H AND D IN THE SAME DOUBLE WELL: TUNNELLING SPLITTING AND TRANSFER RATE

PROBLEM

A proton moves between two neighbouring oxygen sites of a model gate oxide. In a second sample a deuteron replaces it in the same double well. The slow polarisation of the oxide plays the part of a solvent: it tilts the well, and at one value of its coordinate it makes the well symmetric. There the potential along the transfer coordinate x is

V(x) = V₀ (x²/a² − 1)².

Find the tunnelling splitting Δ, the coupling C and the transfer rate k for both isotopes at 200 K and 300 K. Find the isotope ratio k_H/k_D, and check that the coupling is weak enough for the rate formula.

Data
• Masses: m_H = 1.00728 amu (proton), m_D = 2.01355 amu (deuteron).
• Barrier height, assumed: V₀ = 0.5 eV.
• Half the distance between the minima, assumed: a = 0.4 Å.
• Reorganisation energy of the oxide, assumed: λ = 0.6 eV.
• Reaction free energy, assumed: ΔG = −0.1 eV, negative when the product lies lower.
• Quantum of the slow polarisation mode, assumed: ħΩ = 3 meV.

λ, ΔG and Ω are taken to be the same for H and D. Here k without an index or with an isotope label is a rate, and kT is the thermal energy: 17.2 meV at 200 K and 25.9 meV at 300 K.

SOLUTION, AS MARGIN COMMENTS

[1] Beside "electronically adiabatic, yet non-adiabatic"

The two words refer to different motions. The electrons follow the nucleus, so the nucleus moves on one potential V(x). The nucleus, in turn, need not follow the polarisation: when the polarisation sweeps through the symmetric point, the nucleus may stay in its old well. The rate below is for this second situation, with each well in its lowest vibrational level.

[2] Beside "C = Δ/2"

In the symmetric well the two lowest states are an even one and an odd one, Δ apart. Their sum and difference, divided by √2, are the states localised right and left. In the localised basis, with u the energy of the right state minus that of the left, the Hamiltonian relative to the mean energy is

( −u/2   −C )
( −C   +u/2 ).

Its eigenvalues are ±½√(u² + 4C²). At u = 0 they lie 2C apart, hence C = Δ/2. C is taken as constant near u = 0.

[3] Beside "Δ = (ħω/π) exp(−S)"

Let φ be the normalised state localised in the right well, with energy ε, and let ψ = [φ(x) + φ(−x)]/√2 be the even state, with energy ε₊. Multiply the Schrödinger equation of φ by ψ and that of ψ by φ, subtract, and integrate from x = 0 to ∞. Since ψ′(0) = 0, ψ(0) = √2 φ(0) and ∫φψ dx = 1/√2 to leading order in the tunnelling,

ε − ε₊ = (ħ²/m) φ(0) φ′(0).

The odd state lies above ε by the same amount, so

Δ = (2ħ²/m) φ(0) φ′(0).

Now insert the WKB form of φ. Inside the well it is √(2ω/πv) times a cosine, where v is the classical speed and ω the classical angular frequency. The factor follows from normalisation with cos² replaced by its mean ½. At a turning point where V is linear, the Airy function joins this cosine to a decaying exponential of half the amplitude. At the barrier top, with |p₀| = √(2m(V₀ − ε)),

φ(0)² = (ω m / 2π|p₀|) exp(−S),   S = (1/ħ) ∫ |p| dx,

where S runs over the whole barrier, from one inner turning point to the other. By symmetry |p| is stationary at x = 0, so φ′(0) = (|p₀|/ħ) φ(0). The factors |p₀| and m cancel, leaving

Δ = (ħω/π) exp(−S).

[4] Beside "ω": which frequency, and which turning points?

Both belong to the energy ε of the lowest level, measured from the bottom of the well. The level follows from the quantisation condition ∫p dx = πħ/2, taken across one well. Write ε = r²V₀ and

g = ħ / (a√(2mV₀)).

The turning points are at x = ±a√(1 − r) and ±a√(1 + r). With the complete elliptic integrals

K(μ) = ∫ dθ/√(1 − μ sin²θ),   E(μ) = ∫ √(1 − μ sin²θ) dθ,   θ from 0 to π/2,

and μ₁ = 2r/(1 + r), μ₂ = (1 − r)/(1 + r), the three quantities needed are

level:  (2/3)√(1 + r) [E(μ₁) − (1 − r)K(μ₁)] = πg/2,
frequency:  ħω = 2πgV₀ √(1 + r) / K(μ₁),
barrier:  S = (4/3g) √(1 + r) [E(μ₂) − rK(μ₂)].

The first equation is solved numerically for r.

For H:
g = 0.161, r = 0.558, ε = 0.156 eV,
ħω = 0.301 eV, S = 5.18,
Δ_H = 0.539 meV, C_H = 0.269 meV.

For D:
g = 0.114, r = 0.472, ε = 0.111 eV,
ħω = 0.217 eV, S = 8.42,
Δ_D = 0.0153 meV, C_D = 0.00764 meV.

Numerical diagonalisation of the same Hamiltonian in 50 oscillator functions gives 0.565 meV for H and 0.0162 meV for D. The WKB values agree with these to within a tenth.

[5] Beside "the exponent scales as √m"

That scaling holds at fixed energy. Here S_D/S_H = 1.63, whereas √(m_D/m_H) = 1.41. The deuteron's level lies lower in the well, so its barrier is both higher and wider. Scaling the proton's S by √m would therefore make the deuteron's splitting too large.

[6] Beside "the solvent symmetrises the well"

Describe the slow polarisation by one classical harmonic coordinate s, equal to 0 at equilibrium with the reactant and 1 at equilibrium with the product. The free energies, each including the vibrational energy of the localised nucleus, are

G_reactant = λs²,   G_product = λ(s − 1)² + ΔG.

The gap is u = λ(1 − 2s) + ΔG. It vanishes at

s* = (λ + ΔG)/2λ = 0.417,

where the reactant's free energy has risen by

G* = λs*² = (ΔG + λ)²/4λ = 0.104 eV.

This is the work of bringing the two wells level. It contains no mass of the tunnelling particle, and it is not the barrier V₀. In thermal equilibrium on the reactant side, the probability density at the crossing is

P(s*) = √(λ/πkT) exp(−G*/kT).

[7] Beside the prefactor √(π/λkT)

Let the coordinate cross s* with speed |w|, where w = ds/dt. The gap then changes at the rate 2λ|w|. For a constant coupling and a gap linear in time, the Landau–Zener formula gives the probability of changing wells in one crossing:

p_hop = 1 − exp(−πC²/ħλ|w|).

For weak coupling this becomes πC²/(ħλ|w|). Crossings at speed |w| occur at a frequency proportional to |w|, so the speed cancels. If successive crossings are uncorrelated, the rate is

k = P(s*) ⟨|w| p_hop⟩ = P(s*) πC²/(ħλ),

where the average runs over both directions of crossing. Inserting P(s*) gives

k = (C²/ħ) √(π/(λkT)) exp[−(ΔG + λ)²/(4λkT)].

The units are consistent: C²/ħ is in eV/s, the root is in 1/eV, and the exponential is a pure number.

[8] Beside the substitution of numbers

For H at 300 K, with ħ = 6.5821 × 10⁻¹⁶ eV s:

C²/ħ = 1.10 × 10⁸ eV/s,
√(π/(λkT)) = 14.2 1/eV,
exp(−G*/kT) = 0.0178,
k_H = 2.79 × 10⁷ 1/s.

The four rates are

H at 200 K:  4.56 × 10⁶ 1/s
H at 300 K:  2.79 × 10⁷ 1/s
D at 200 K:  3670 1/s
D at 300 K:  2.24 × 10⁴ 1/s

[9] Beside "isotope effect"

Under the stated premises the mass enters k through C alone. Therefore

k_H/k_D = (Δ_H/Δ_D)² = 1240

at both temperatures. The splittings from diagonalisation give 1220 for the same ratio.

A large isotope ratio thus goes together with equal temperature dependence. For either isotope the rate at 300 K is 6.12 times the rate at 200 K. The activation energy, defined as −d ln k/d(1/kT), is

E_a = G* − kT/2,

which is 0.0955 eV at 200 K and 0.0912 eV at 300 K. The term −kT/2 comes from the prefactor.

[10] Beside "valid for C much smaller than kT"

The step in [7] that needs weak coupling is the expansion of p_hop, and kT by itself does not control it. The harmonic coordinate has the mean square speed ⟨w²⟩ = Ω²kT/2λ. At the root-mean-square speed the exponent in p_hop is

γ = 2πC² / (ħΩ√(2λkT)).

The expansion requires γ ≪ 1. Since γ grows with C and falls with T, the most demanding of the four cases is H at 200 K, where γ = 0.00106. Averaging the full p_hop over the thermal speeds in that case gives 0.9967 times the rate listed in [8], a change of less than one percent.

At 200 K, γ would reach 1 at

C = √(ħΩ√(2λkT)/2π) = 8.29 meV,

which is still below kT = 17.2 meV. In this model the weak-coupling formula therefore breaks down before C reaches kT. A slower polarisation mode lowers the limit further, because it spends longer near the crossing.

The weak-coupling rate is compared here with the thermal average over the full p_hop, as C varies at 200 K with λ = 0.6 eV, ΔG = −0.1 eV and ħΩ = 3 meV held fixed. The two curves coincide at small C and have visibly separated at γ = 1, before C reaches kT. Beyond that the full rate levels off, while the weak-coupling formula keeps rising as C².

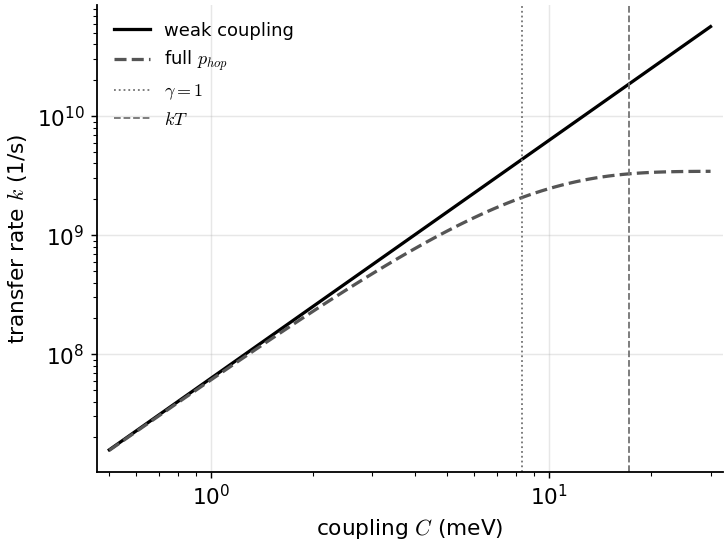

ANSWER

Δ_H = 0.539 meV and Δ_D = 0.0153 meV. The proton rate is 4.56 × 10⁶ 1/s at 200 K and 2.79 × 10⁷ 1/s at 300 K. The deuteron rate is smaller by the factor 1240 at both temperatures. These values belong to the model with the assumed parameters.